\section*{How far down a cooled exhaust tube does CrF$_3$ vapour get?}

\textbf{Question.} My hot steel test reactor releases a trace of CrF$_3$ vapour into nitrogen. The exhaust is a straight round tube, inner diameter 40 mm, with gas and wall both at 400 K. The pressure is 1.5 kPa and the total flow is 20 standard cm$^3$/s (referred to 273.15 K and 100 kPa). For the diffusion coefficient of the vapour in nitrogen I assume $D_0=0.1\ \mathrm{cm^2/s}$ at 400 K and 100 kPa.

Take the flow as laminar and developed, and the wall as absorbing all vapour in excess of its equilibrium density. Starting where the radial vapour profile is developed too, what length of tube cuts the excess to 1\%? Would a 25 mm tube at 3 kPa, with the same standard flow and temperature, shorten it?

\bigskip
\textbf{Answer.} The length is 117 cm, and the other tube does not shorten it.

\textbf{Decay length.} Let $c(r,z)$ be the vapour density minus its constant equilibrium value at the wall, so $c=0$ at $r=a$, the tube radius. I assume a steady state, an ideal gas, uniform pressure, no reaction or condensation in the gas, and no axial diffusion. With actual volume flow $Q$, the mean speed is $U=Q/(\pi a^2)$ and
\begin{equation}
2U\left(1-\frac{r^2}{a^2}\right)\frac{\partial c}{\partial z}
=\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial c}{\partial r}\right).
\end{equation}
Insert $c=f(x)\,e^{-z/L}$ with $x=r/a$:
\begin{equation}
\frac1x\,(x f')'+\lambda^2(1-x^2)f=0,\qquad
\lambda^2=\frac{2Ua^2}{DL}=\frac{2Q}{\pi DL}.
\end{equation}
The solution that is finite on the axis is, up to a constant factor,
\begin{equation}
f=e^{-\lambda x^2/2}\,M\!\left(\tfrac12-\tfrac{\lambda}{4},\,1,\,\lambda x^2\right),
\end{equation}
where $M$ is Kummer's confluent hypergeometric function. The wall condition $f(1)=0$ has the root $\lambda_1=2.7044$. Since $2<\lambda_1<6$, every term of the series for $M$ after the leading 1 is negative for $x>0$. Thus $M$ falls steadily from 1 and first reaches zero at the wall. By Sturm--Liouville theory, a mode without an interior zero is the lowest one. The higher modes have larger $\lambda$, hence shorter $L$, so this mode is the developed profile. Therefore
\begin{equation}
L=\frac{2Q}{\pi\lambda_1^2D}=\frac{Q}{3.66\,\pi D}.
\end{equation}
The flow-weighted mean excess has the same factor $e^{-z/L}$.

\textbf{Numbers.} Convert the standard flow to tube conditions, and use $D\propto1/p$ at fixed temperature:
\begin{equation}
Q=20\ \mathrm{\frac{cm^3}{s}}\times
\frac{400\ \mathrm{K}}{273.15\ \mathrm{K}}\times
\frac{100\ \mathrm{kPa}}{1.5\ \mathrm{kPa}}
=1950\ \mathrm{\frac{cm^3}{s}},
\end{equation}
\begin{equation}
D=0.1\ \mathrm{\frac{cm^2}{s}}\times
\frac{100\ \mathrm{kPa}}{1.5\ \mathrm{kPa}}
=6.67\ \mathrm{\frac{cm^2}{s}}.
\end{equation}
Hence
\begin{equation}
L=\frac{1950\ \mathrm{cm^3/s}}
{3.66\,\pi\times 6.67\ \mathrm{cm^2/s}}
=25.5\ \mathrm{cm}.
\end{equation}
Setting $e^{-z/L}=1/100$ gives
\begin{equation}
z=L\ln\frac{100}{1}=117\ \mathrm{cm}.
\end{equation}
These lengths rest on the assumed $D_0$.

\textbf{The other tube.} The radius has cancelled from $L$. The pressure cancels as well, because $Q$ and $D$ both vary as $1/p$. With $Q_s$ the standard flow and $T_0$ its reference temperature,
\begin{equation}
L=\frac{Q_s}{3.66\,\pi D_0}\,\frac{T}{T_0}.
\end{equation}
The 25 mm tube at 3 kPa therefore needs the same 117 cm. Halving the standard flow at the same temperature would halve that length.

The flow-weighted mean excess, relative to its value at $z=0$, is plotted against the distance $z$ for standard flows of 20 and 10 cm$^3$/s, with $T=400$ K and the assumed $D_0=0.1\ \mathrm{cm^2/s}$ held fixed. The curves reach the 1\% line at 117 cm and 58.7 cm, and each holds for both tubes.

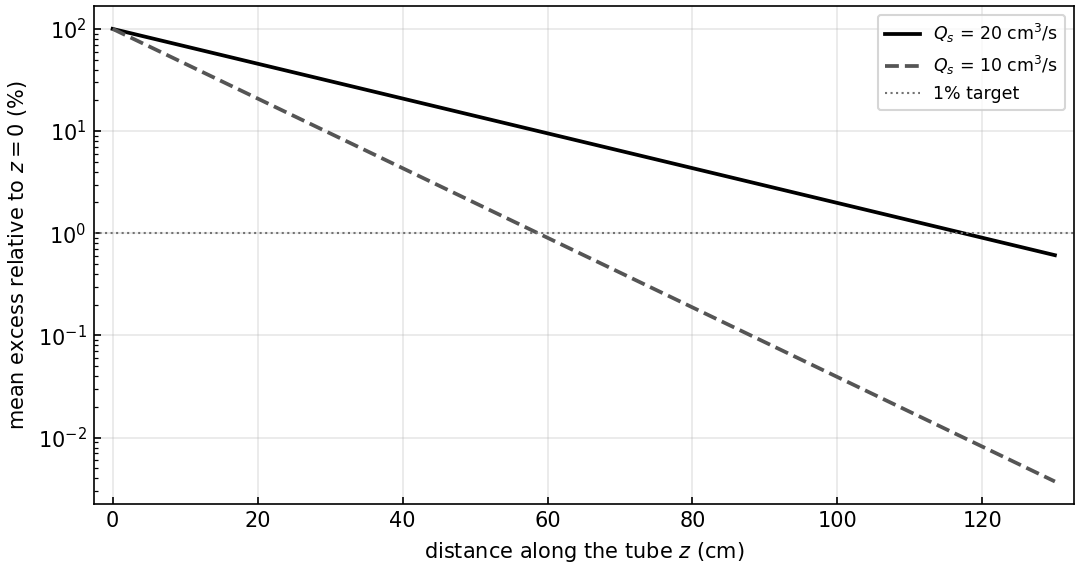

